When a sub-atmospheric GeF₄ source reaches atmospheric pressure

Pressure-driven flow through a leak points inward while a cylinder's pressure P stays below the ambient P_atm. This safeguard ends at the temperature T_* where P = P_atm.

Take germanium tetrafluoride on an adsorbent, half depleted, at P₀ = 300 torr and T₀ = 293 K, with P_atm = 760 torr. Assume equilibrium, an ideal gas, an adsorbed phase of zero volume, fixed loading and a constant isosteric heat q_st = 30 kJ/mol. All results belong to this model.

1. Dimensions

Predict: how many dimensionless groups are there?

With R the gas constant, the five quantities T_*, T₀, q_st/R, P₀ and P_atm carry two dimensions. Three groups remain: T_*/T₀, ε = q_st/(RT₀) and r = P_atm/P₀.

Integrating the Clausius–Clapeyron relation at fixed loading, d ln P/dT = q_st/(RT²), gives

1/T_* = 1/T₀ − (R/q_st) ln(P_atm/P₀).

With L = ln r and x = L/ε, a single variable controls the result:

T_*/T₀ = 1/(1 − x), for 0 ≤ x < 1.

Here ε = 12.3, L = 0.930 and x = 0.0755, so T_* = 316.9 K. The margin ΔT = T_* − T₀ is 23.9 K.

2. Small x: strong binding or nearly atmospheric pressure

Predict: does a linear estimate overstate the margin?

Expanding gives ΔT = T₀(x + x² + …). The leading term, RT₀²L/q_st = 22.1 K, equals (1 − x)ΔT, so it understates the margin by the fraction x.

For a small pressure deficit δ = 1 − P₀/P_atm, insert L = δ + δ²/2 + …:

ΔT/T₀ = (δ/ε)[1 + (1/2 + 1/ε)δ + …].

The margin vanishes linearly with the deficit.

3. Large x: weak binding or low pressure

Predict: must heating eventually reach P_atm?

As T → ∞, the model pressure approaches P₀ exp(ε). For x ≥ 1 no finite T_* exists. Varying one parameter at a time, the boundary lies at q_c = RT₀L = 2.26 kJ/mol or P_c = P_atm exp(−ε) = 0.00341 torr. Approaching it,

T_*/T₀ = q_c/(q_st − q_c) + 1,

T_*/T₀ = ε/ln(1 + η) = ε(1/η + 1/2 + …), where η = P₀/P_c − 1.

The crossover from the linear regime is x = 1/2, where the higher terms together equal the leading one. It lies at q_st = 4.53 kJ/mol or P₀ = 1.61 torr. Our source is on the linear side.

The plot below shows the relative margin ΔT/T₀ = x/(1 − x) and its linear estimate x on logarithmic axes, where one curve serves for every q_st, T₀ and P₀. At our source's x = 0.0755 the two lie close together. The full margin is twice the estimate at the crossover x = 1/2 and diverges as x → 1.

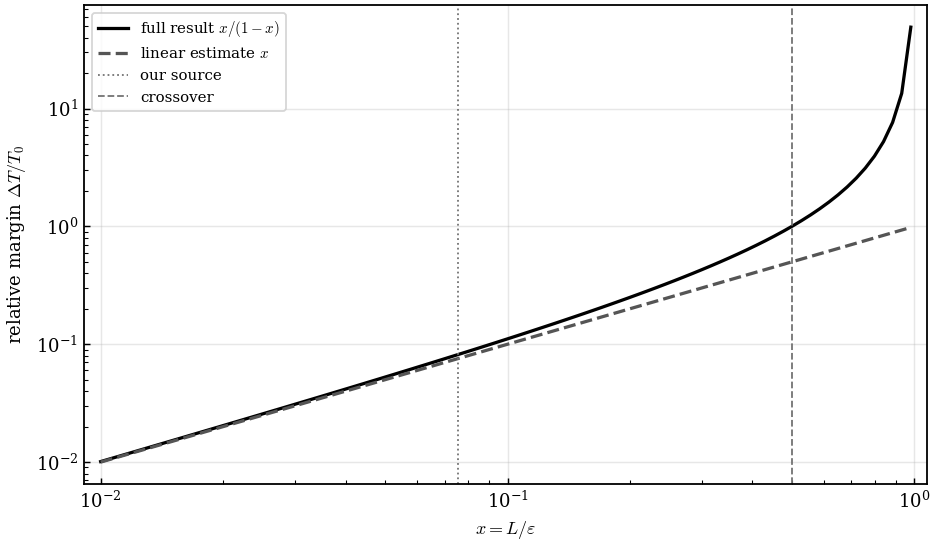

4. Depletion

Predict: does halving the loading halve the pressure?

Assume a Langmuir isotherm, P ∝ [θ/(1 − θ)] exp(−q_st/RT), with coverage θ. Halving the full coverage θ_f divides P by (2 − θ_f)/(1 − θ_f), which exceeds 2. Thus L gains ln 2 + θ_f/2 + … at small θ_f, and −ln w + w + … near saturation, where w = 1 − θ_f.

For an assumed θ_f = 0.2, the full source stands at 675 torr at T₀, with a margin of only 2.85 K.

5. Relaxing fixed loading

Predict: does desorption into the cylinder's free volume raise or lower T_*?

Let β be the ratio of gaseous to adsorbed amount at T₀, and hold the free volume and total amount fixed. To first order in β, the loading at T_* has fallen by the fraction βg, where g = r(1 − x) − 1. This lowers ln P by sβg, with s = ∂ln P/∂ln θ = 1/(1 − θ) at θ = θ_f/2. Replacing L by L + sβg shifts T_* by

T₀sβg/[ε(1 − x)²].

Extrapolated, this shift equals ΔT at β = L(1 − x)/(sg) = 0.58, the crossover scale for fixed loading. For an assumed β = 0.01 the shift is 0.42 K. It is positive because g = 1.34 is positive, so fixed loading understates this source's margin.